# Branch points of a two-level perturbation series and the quadratic approximant

## Problem

A two-level system has the Hamiltonian

$$H(\lambda)=\begin{pmatrix}0&0\\0&D\end{pmatrix}+\lambda\begin{pmatrix}a&v\\v&b\end{pmatrix}.\tag{1}$$

**(a)** Find the eigenvalues and the complex values of $\lambda$ at which they meet.

**(b)** Show that these values are square-root branch points, and find the radius of convergence of the perturbation series.

**(c)** Find every coefficient of the series in closed form.

**(d)** Find the behaviour of the coefficients at large order.

**(e)** Show that a quadratic approximant built from the series of one level reproduces both eigenvalues exactly.

**(f)** Apply the results to a model of the Fermi resonance between the symmetric stretch and the bend overtone of CO₂.

## Premises and conventions

1. The constants $D$, $a$, $b$ and $v$ are real and have the dimension of energy. The parameter $\lambda$ is dimensionless and may be complex. The physical Hamiltonian is $H(1)$.
2. The unperturbed levels are distinct and ordered so that $D>0$.
3. The coupling $v$ is not zero. Reversing the sign of one basis vector reverses the sign of $v$ and leaves the eigenvalues unchanged, so we take $v>0$. (For $v=0$ the eigenvalues are the polynomials $a\lambda$ and $D+b\lambda$, and their series terminate.)
4. The square root of a complex number is the principal one, with its cut along the negative real axis.
5. The perturbation series is the Taylor series about $\lambda=0$ of the eigenvalue $E_-$ that vanishes there:

$$E_-(\lambda)=\sum_{n=0}^{\infty}E_n\lambda^n,\qquad E_0=0.\tag{2}$$

The other eigenvalue is called $E_+$. Two abbreviations are used throughout:

$$\delta=b-a,\qquad W=\sqrt{\delta^2+4v^2}>0.$$

## (a) The eigenvalues and their meeting points

**Step 1. The characteristic equation.** The eigenvalues of a $2\times2$ matrix are the roots of

$$E^2-T(\lambda)\,E+G(\lambda)=0,\tag{3}$$

where $T$ is the trace and $G$ the determinant. From (1),

$$T=D+(a+b)\lambda,\qquad G=aD\lambda+(ab-v^2)\lambda^2.\tag{4}$$

The roots satisfy $E_++E_-=T$ and $E_+E_-=G$. The square of their difference is therefore the discriminant $\Delta=T^2-4G$. For a symmetric matrix this equals the squared difference of the diagonal elements plus four times the squared off-diagonal element:

$$\Delta(\lambda)=(D+\delta\lambda)^2+4v^2\lambda^2=D^2+2D\delta\lambda+W^2\lambda^2.\tag{5}$$

**Step 2. The zeros of the discriminant.** The eigenvalues meet where $\Delta=0$. As a sum of two squares, $\Delta$ factorises:

$$\Delta=\bigl[D+(\delta+2iv)\lambda\bigr]\bigl[D+(\delta-2iv)\lambda\bigr].$$

Since $v>0$, neither coefficient of $\lambda$ vanishes, and the two zeros are

$$\boxed{\lambda_\pm=-\frac{D}{b-a\pm2iv}}\tag{6}$$

**Step 3. Polar form.** Multiplying numerator and denominator by $\delta\mp2iv$ gives $\lambda_\pm=D(-\delta\pm2iv)/W^2$. Hence $\lambda_\pm=Re^{\pm i\theta}$, with

$$R=\frac{D}{W},\qquad\cos\theta=-\frac{\delta}{W},\qquad\sin\theta=\frac{2v}{W}.\tag{7}$$

Because $\sin\theta>0$, the angle lies in $0<\theta<\pi$. The two zeros are thus distinct complex conjugates off the real axis, and each is a simple zero of $\Delta$.

**Step 4. The levels at real $\lambda$.** Writing $\Delta=W^2(\lambda-\lambda_+)(\lambda-\lambda_-)$ gives

$$\Delta=W^2\bigl[(\lambda-R\cos\theta)^2+R^2\sin^2\theta\bigr].$$

This is positive for real $\lambda$, so the levels do not cross on the real axis. They come closest at $\lambda=R\cos\theta=\operatorname{Re}\lambda_+$, where their separation is $W\operatorname{Im}\lambda_+=D\sin\theta$. The real part of the meeting point gives the position of the avoided crossing, and the imaginary part gives its gap.

## (b) Branch points and radius of convergence

**Step 5. A holomorphic form of the eigenvalues.** Put $t=\lambda/R$ and $x=\cos\theta$. By (7), $2D\delta\lambda=-2D^2xt$ and $W^2\lambda^2=D^2t^2$, so (5) becomes

$$\Delta=D^2(1-2xt+t^2)=D^2(1-te^{-i\theta})(1-te^{i\theta}).$$

Define

$$f(t)=(1-te^{-i\theta})^{1/2}\,(1-te^{i\theta})^{1/2}.\tag{8}$$

By premise 4, $f$ is holomorphic in the $t$ plane cut along the two rays $t=re^{\pm i\theta}$, $r\ge1$. This region contains the disc $|t|<1$ and the whole real axis. Moreover $f(0)=1$ and $D^2f^2=\Delta$. The roots of (3) are then

$$E_\pm(\lambda)=\frac{T(\lambda)}{2}\pm\frac{D}{2}\,f(\lambda/R).\tag{9}$$

At $\lambda=0$ this gives $E_-=0$ and $E_+=D$, in agreement with premise 5. For real $t$ the two factors in (8) are nonzero complex conjugates, so $f>0$. Thus $E_-$ is the lower level at every real $\lambda$.

**Step 6. The nature of the singularities.** Near $t_+=e^{i\theta}$ write

$$f(t)=(1-t/t_+)^{1/2}\,g(t),\qquad g(t)=(1-te^{i\theta})^{1/2}.\tag{10}$$

At $t=t_+$ the quantity under the root in $g$ is $1-e^{2i\theta}$, whose real part $2\sin^2\theta$ is positive. So $g$ is holomorphic and nonzero near $t_+$.

Now continue $f$ analytically once around a small circle centred on $t_+$. The argument of $1-t/t_+$ changes by $2\pi$, so its square root changes sign, while $g$ returns to its starting value. Therefore $f$ turns into $-f$, and by (9) $E_-$ and $E_+$ are interchanged. The same reasoning applies at $t_-=e^{-i\theta}$.

The points $\lambda_\pm$ are therefore square-root branch points, and the two eigenvalues are the two sheets of one analytic function.

**Step 7. The matrix at a branch point.** Equation (6) gives $D+\delta\lambda_\pm=\mp2iv\lambda_\pm$. With $\mathbf 1$ the unit matrix,

$$H(\lambda_\pm)-\tfrac12T(\lambda_\pm)\,\mathbf 1=v\lambda_\pm\begin{pmatrix}\pm i&1\\1&\mp i\end{pmatrix}.$$

The matrix on the right is nonzero and its square is zero. It has rank one, and its null space is spanned by $(1,\mp i)^{\mathsf T}$. At a branch point the two eigenvectors thus merge together with the eigenvalues, and $H$ cannot be diagonalised.

**Step 8. The radius.** A function holomorphic in a disc is represented there by its Taylor series. By Step 5 the series (2) therefore converges for $|\lambda|<R$.

Suppose its radius were larger than $R$. The sum would then be holomorphic at $\lambda_+$, and $f'(t)$ would stay bounded as $t\to t_+$ from inside the unit disc. But differentiating $f^2=1-2xt+t^2$ gives

$$f'(t)=\frac{t-x}{f(t)}.\tag{11}$$

As $t\to t_+$ the numerator tends to $i\sin\theta\ne0$ and the denominator tends to zero, so $f'$ is unbounded. This contradiction shows that the radius of convergence is

$$\boxed{R=\frac{D}{\sqrt{(b-a)^2+4v^2}}}\tag{12}$$

Since $E_+=T-E_-$ and $T$ is a polynomial, the series of the upper level has the same radius.

## (c) The coefficients

**Step 9. Reduction to Legendre polynomials.** Write $f(t)=\sum_nc_nt^n$, with $c_0=1$. For $-1\le x\le1$ and $|t|<1$, the generating function of the Legendre polynomials $\mathcal P_n$ is

$$\frac{1}{f(t)}=\sum_{n=0}^{\infty}\mathcal P_n(x)\,t^n.$$

Insert this in (11) and compare the coefficients of $t^{n-1}$. The result is $c_1=-x$ and

$$n\,c_n=\mathcal P_{n-2}-x\,\mathcal P_{n-1},\qquad n\ge2.$$

Bonnet's recurrence, $(2n-1)\,x\,\mathcal P_{n-1}=n\mathcal P_n+(n-1)\mathcal P_{n-2}$, eliminates the middle polynomial:

$$n\,c_n=\frac{(2n-1)\mathcal P_{n-2}-n\mathcal P_n-(n-1)\mathcal P_{n-2}}{2n-1}=\frac{n\,(\mathcal P_{n-2}-\mathcal P_n)}{2n-1}.$$

**Step 10. The energy coefficients.** In (9) the trace contributes to orders zero and one. At first order,

$$E_1=\frac{a+b}{2}+\frac{Dx}{2R}=\frac{a+b}{2}-\frac{\delta}{2}=a.$$

For $n\ge2$ we have $E_n=-\tfrac12DR^{-n}c_n$, that is,

$$\boxed{E_n=-\frac{D}{2R^n}\,\frac{\mathcal P_{n-2}(\cos\theta)-\mathcal P_n(\cos\theta)}{2n-1}}\tag{13}$$

**Step 11. The lowest orders.** The Legendre polynomials up to degree four give

$$c_2=\tfrac12(1-x^2),\qquad c_3=\tfrac12x(1-x^2),\qquad c_4=\tfrac18(1-x^2)(5x^2-1).$$

From (7), $1-x^2=4v^2/W^2$ and $5x^2-1=4(\delta^2-v^2)/W^2$. With $1/R=W/D$, the powers of $W$ cancel and leave

$$E_1=a,\qquad E_2=-\frac{v^2}{D},\qquad E_3=\frac{v^2\delta}{D^2},\qquad E_4=\frac{v^2(v^2-\delta^2)}{D^3}.\tag{14}$$

## (d) Large order

**Step 12. Darboux's theorem.** We use the theorem in the following form. Let a function be holomorphic in $|t|<1$ and at every point of the unit circle except finitely many points $t_j$. Near each of these let it equal $(1-t/t_j)^{1/2}g_j(t)$, with $g_j$ holomorphic at $t_j$. Then, as $n\to\infty$, its Taylor coefficients are

$$\gamma_n\sum_jg_j(t_j)\,t_j^{-n}+O(n^{-5/2}),\tag{15}$$

where $\gamma_n$ is the coefficient of $u^n$ in $(1-u)^{1/2}$. Steps 5 and 6 show that $f$ meets these conditions with the two points $t_\pm$, for any fixed $\theta$ in $0<\theta<\pi$.

**Step 13. The binomial coefficient.** The binomial series, with $\Gamma(-\tfrac12)=-2\sqrt\pi$, gives

$$\gamma_n=(-1)^n\binom{1/2}{n}=-\frac{\Gamma(n-\tfrac12)}{2\sqrt\pi\,\Gamma(n+1)}.$$

By Stirling's formula the ratio of the gamma functions is $n^{-3/2}[1+O(1/n)]$. Hence

$$\gamma_n=-\frac{n^{-3/2}}{2\sqrt\pi}\,\bigl[1+O(1/n)\bigr].\tag{16}$$

**Step 14. The amplitude at each branch point.** To evaluate $g(t_+)$ in (10), write

$$1-e^{2i\theta}=-2i\,e^{i\theta}\sin\theta=2\sin\theta\;e^{i(\theta-\pi/2)}.$$

The angle $\theta-\pi/2$ lies between $-\pi/2$ and $\pi/2$, so the principal root is obtained by halving it:

$$g(t_+)=\sqrt{2\sin\theta}\;e^{-i\phi},\qquad\phi=\frac\pi4-\frac\theta2.$$

The amplitude at $t_-$ is the complex conjugate. The sum in (15) is therefore

$$2\operatorname{Re}\bigl[g(t_+)e^{-in\theta}\bigr]=2\sqrt{2\sin\theta}\,\cos(n\theta+\phi).$$

**Step 15. The result.** Multiplying this sum by (16) gives

$$c_n=-\sqrt{\frac{2\sin\theta}{\pi}}\;n^{-3/2}\cos(n\theta+\phi)+O(n^{-5/2}).$$

With $E_n=-\tfrac12DR^{-n}c_n$ it follows that

$$\boxed{E_n=A\,n^{-3/2}R^{-n}\bigl[\cos(n\theta+\phi)+O(1/n)\bigr]}\tag{17}$$

where

$$A=D\sqrt{\frac{\sin\theta}{2\pi}},\qquad\phi=\frac\pi4-\frac\theta2.$$

Each factor comes from one property of the branch points. Their distance from the origin gives $R^{-n}$, their square-root character gives $n^{-3/2}$, and their angle gives an oscillation of period $2\pi/\theta$ in $n$.

The remainder in (17) is added to the cosine and is not a relative error, because the cosine can vanish. For example, $a=b$ gives $\theta=\pi/2$ and $\phi=0$, and the cosine is zero at every odd $n$. In that case (13) gives $E_n=0$ for odd $n\ge3$, since Legendre polynomials of odd degree vanish at the origin.

**Step 16. Convergence at the physical point.** On the circle $|\lambda|=R$, equation (17) bounds the terms of (2) by a constant times $n^{-3/2}$, so the series converges absolutely there. By Abel's theorem and the continuity of $f$, its sum is $E_-$. For $|\lambda|>R$ it diverges, by Step 8. The series therefore converges at $\lambda=1$ if and only if $R\ge1$, that is,

$$(b-a)^2+4v^2\le D^2.\tag{18}$$

When (18) is violated the series diverges at $\lambda=1$, although by Step 5 the eigenvalue is analytic at every real $\lambda$.

## (e) The quadratic approximant

**Step 17. Definition.** Fix an integer $k\ge0$. Seek polynomials $Q$, $P$ and $S$ in $\lambda$, not all zero and of degrees at most $k$, $k+1$ and $k+2$, such that

$$Q\,E_-^2-P\,E_-+S=O(\lambda^{3k+5}),\tag{19}$$

with $E_-$ replaced by its series (2). The polynomials have $3k+6$ coefficients in all. Condition (19) imposes $3k+5$ homogeneous linear equations on them, so a nonzero solution exists. These equations involve $E_0,\dots,E_{3k+4}$. The quadratic approximant is the pair of roots of $QE^2-PE+S=0$:

$$E=\frac{P\pm\sqrt{P^2-4QS}}{2Q}.\tag{20}$$

**Step 18. The equations for $k=0$.** Here $Q$ is a constant, which Step 20 shows to be nonzero. Normalise it to $Q=1$ and write

$$P=p_0+p_1\lambda,\qquad S=s_0+s_1\lambda+s_2\lambda^2.$$

Since $E_0=0$, the square of the series is

$$E_-^2=E_1^2\lambda^2+2E_1E_2\lambda^3+(2E_1E_3+E_2^2)\lambda^4+O(\lambda^5).$$

Setting the coefficients of $\lambda^0$ to $\lambda^4$ in (19) to zero gives five equations:

$$\begin{aligned}s_0&=0,\\s_1&=p_0E_1,\\s_2&=p_0E_2+p_1E_1-E_1^2,\\p_0E_3+p_1E_2&=2E_1E_2,\\p_0E_4+p_1E_3&=2E_1E_3+E_2^2.\end{aligned}\tag{21}$$

**Step 19. Their solution.** The last two equations determine $p_0$ and $p_1$. By (14) their determinant is

$$J=E_3^2-E_2E_4=\frac{v^4\delta^2+v^4(v^2-\delta^2)}{D^4}=\frac{v^6}{D^4}.$$

It is nonzero by premise 3, so the solution is unique. Cramer's rule gives

$$p_0=-\frac{E_2^3}{J},\qquad p_1=2E_1+\frac{E_2^2E_3}{J}.\tag{22}$$

Now insert (14). Since $E_2^3=-v^6/D^3$ and $E_2^2E_3=v^6\delta/D^4$,

$$p_0=D,\qquad p_1=2a+\delta=a+b.$$

The second and third equations of (21) then give

$$s_1=aD,\qquad s_2=-v^2+(a+b)a-a^2=ab-v^2.$$

Comparison with (4) shows that $P=T$ and $S=G$. The approximant equation is the characteristic equation (3).

**Step 20. Arbitrary $k$.** Let $Q$, $P$, $S$ be any nonzero solution of (19). By (3), $E_-^2=TE_--G$, so

$$QE_-^2-PE_-+S=UE_--Y,\qquad U=QT-P,\quad Y=QG-S.$$

The polynomials $U$ and $Y$ have degrees at most $k+1$ and $k+2$. Multiply this expression by its counterpart on the other sheet, and use $E_++E_-=T$ and $E_+E_-=G$:

$$N=(UE_--Y)(UE_+-Y)=U^2G-UYT+Y^2.$$

The right side shows that $N$ is a polynomial of degree at most $2k+4$. In the product, the first factor is $O(\lambda^{3k+5})$ by (19) and the second is holomorphic at the origin. So $N$ has a zero of order at least $3k+5$, which exceeds $2k+4$. Hence $N$ vanishes identically.

If a product of two functions holomorphic in a disc vanishes identically, so does one of the factors. Suppose $U$ were not the zero polynomial. Then one eigenvalue would equal the rational function $Y/U$, and $\Delta=(2Y/U-T)^2$ would be the square of a rational function. Every zero of such a square has even order, whereas the zeros of $\Delta$ are simple by Step 3. Therefore $U=0$, and $N=Y^2=0$ gives $Y=0$.

Thus $P=QT$ and $S=QG$. The polynomial $Q$ is not zero, since otherwise all three would be. For every $k\ge0$,

$$\boxed{QE^2-PE+S=Q\,(E-E_-)(E-E_+)}\tag{23}$$

After the common factor $Q$ is cancelled, the roots (20) are exactly the two eigenvalues at every complex $\lambda$, inside or outside the circle of convergence. The discriminant is then $\Delta$, so the branch points (6) are reproduced too. The series of the lower level thus determines the upper level.

**Step 21. Fourth order is necessary.** For any $\sigma>0$, keep $a$ fixed and make the replacements

$$D\to\sigma D,\qquad\delta\to\sigma\delta,\qquad v\to\sqrt\sigma\,v.$$

By (14), $E_1$, $E_2$ and $E_3$ do not change, while $E_+(0)$ changes from $D$ to $\sigma D$. The coefficients through third order therefore do not determine the two sheets. By Step 19, those through fourth order do.

**Range of validity.** Results (6), (12), (13), (17) and (23) hold for the $2\times2$ matrix (1), linear in $\lambda$, with real constants, $D>0$ and $v\ne0$. Equation (17) refers to $n\to\infty$ at fixed parameters, and (23) to the degrees stated in Step 17.

## (f) Fermi resonance in a model of CO₂

**Step 22. The model.** Represent the process gas CO₂ by a model molecule with a symmetric stretch, of dimensionless normal coordinate $q_1$, and a doubly degenerate bend, of coordinates $q_x$ and $q_y$. Energies are divided by $hc$ and quoted as wavenumbers. The unperturbed Hamiltonian consists of harmonic oscillators with wavenumber $\omega_1$ for the stretch and $\omega_2$ for the bend. The perturbation is

$$\lambda\bigl[K\,q_1(q_x^2+q_y^2)+V_4\bigr],$$

where $V_4$ is a quartic term even in $q_1$.

As a premise of the model, the Hamiltonian is restricted to two states. In the notation $|n_1;n_x,n_y\rangle$ they are the bend overtone of zero vibrational angular momentum and the stretch fundamental:

$$|\mathrm{bend}\rangle=\frac{|0;2,0\rangle+|0;0,2\rangle}{\sqrt2},\qquad|\mathrm{str}\rangle=|1;0,0\rangle.$$

Energies are measured from the harmonic overtone level, so $D=\omega_1-2\omega_2$.

The cubic term is odd in $q_1$ and has no diagonal elements. The term $V_4$ is even in $q_1$ and does not connect the two states. Thus $a$ and $b$ are the expectation values of $V_4$ in $|\mathrm{bend}\rangle$ and $|\mathrm{str}\rangle$. For an oscillator with ground state proportional to $e^{-q^2/2}$, the matrix elements are $\langle0|q|1\rangle=\langle0|q^2|2\rangle=1/\sqrt2$. The coupling is therefore

$$v=K\cdot\frac1{\sqrt2}\cdot\frac1{\sqrt2}\left(\frac1{\sqrt2}+\frac1{\sqrt2}\right)=\frac K{\sqrt2}.$$

The following values are assumed: $\omega_1$ = 1350 cm⁻¹, $\omega_2$ = 660 cm⁻¹, $K$ = 70 cm⁻¹, $a$ = 5 cm⁻¹ and $b$ = −15 cm⁻¹. All the results below belong to this model and are not measured properties of the molecule.

**Step 23. The branch points.** The parameters give $D$ = 30 cm⁻¹, $v$ = 49.5 cm⁻¹, $\delta$ = −20 cm⁻¹ and $W$ = 101 cm⁻¹. From (7), $R$ = 0.297 and $\theta$ = 1.371 rad. The branch points have real part 0.0588 and imaginary parts ±0.291.

Since $R<1$, the series diverges at $\lambda=1$. By (18), convergence with the same $a$, $b$ and $v$ would need a harmonic separation $D$ of at least 101 cm⁻¹.

**Step 24. The series.** The constants in (17) are $A$ = 11.8 cm⁻¹ and $\phi$ = 0.0997 rad, and the period of the oscillation is 4.58 orders. The table lists the coefficients (13), their scaled values $y_n=E_nn^{3/2}R^n/A$, the limiting form of $y_n$ from (17), and the partial sums $\Sigma_n=E_1+\dots+E_n$ at $\lambda=1$.

| $n$ | $E_n$ (cm⁻¹) | $y_n$ | $\cos(n\theta+\phi)$ | $\Sigma_n$ (cm⁻¹) |
|---|---|---|---|---|
| 2 | −81.7 | -1.720 | -0.956 | −76.7 |
| 3 | −54.4 | -0.626 | -0.478 | −131 |
| 4 | 186 | 0.978 | 0.766 | 54.9 |
| 10 | 2.35 × 10⁴ | 0.336 | 0.317 | 4.73 × 10⁴ |
| 20 | −3.55 × 10⁹ | -0.766 | -0.735 | −2.35 × 10⁹ |
| 30 | −4.44 × 10¹⁴ | -0.943 | -0.920 | −4.88 × 10¹⁴ |

In every row $y_n$ differs from the cosine by less than $2/n$, in line with the remainder in (17).

The point $\lambda=1/5$ lies inside the circle of convergence. There the series summed through order 30 gives −2.3401 cm⁻¹, and the eigenvalue (9) is −2.3401 cm⁻¹.

**Step 25. The approximant.** Take $E_1=a$ and the coefficients $E_2$, $E_3$ and $E_4$ of the table, unrounded. Equations (22) and (21) give $p_0$ = 30 cm⁻¹, $p_1$ = −10 cm⁻¹, $s_1$ = 150 cm⁻² and $s_2$ = −2525 cm⁻².

The discriminant of the approximant is

$$P^2-4S=p_0^2+2(p_0p_1-2s_1)\lambda+(p_1^2-4s_2)\lambda^2.$$

Its zeros have real part 0.0588 and imaginary parts ±0.291, which are the branch points of Step 23.

At $\lambda=1$ the roots (20) compare with direct diagonalisation of $H(1)$ as follows.

| Level | Quadratic approximant (cm⁻¹) | Diagonalisation (cm⁻¹) |
|---|---|---|
| $E_-$ | -39.749 | -39.749 |
| $E_+$ | 59.749 | 59.749 |

Added as a power series, the four coefficients $E_1,\dots,E_4$ give 54.9 cm⁻¹, which has the wrong sign for the lower level. Inserted in the quadratic approximant, the same four coefficients give both members of the model's Fermi doublet, separated by 99.5 cm⁻¹.

The figure compares the two roots of the quadratic approximant with the series (2) summed through orders two, three and four, for $0\le\lambda\le1$ and the parameters of Step 22. The partial sums follow $E_-$ closely at small $\lambda$, but beyond the radius of convergence $R$ = 0.297 they spread apart and end far from it at $\lambda=1$. The roots of the approximant use the same coefficients as the fourth-order sum and, by (23), equal the two eigenvalues over the whole range.

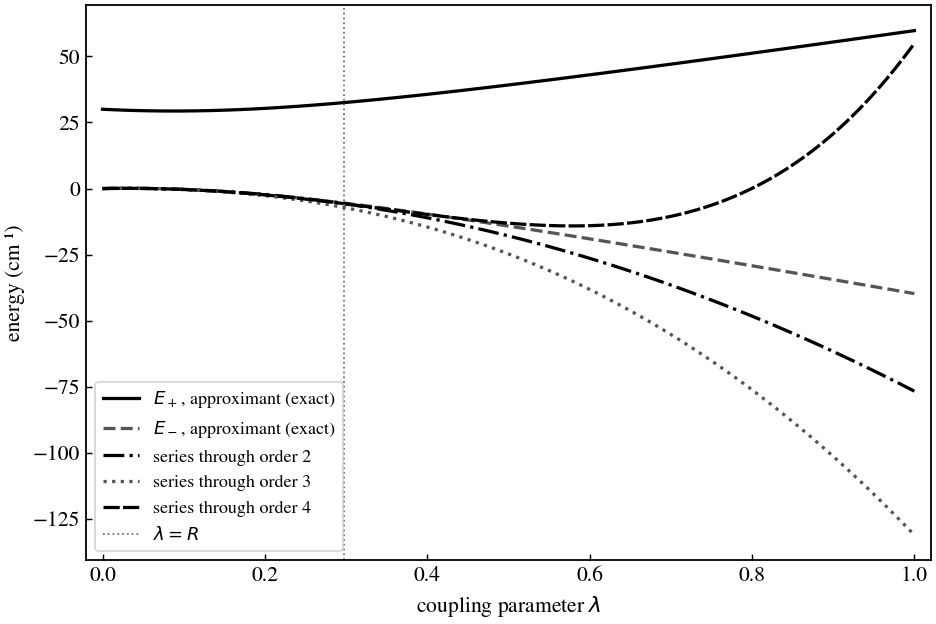

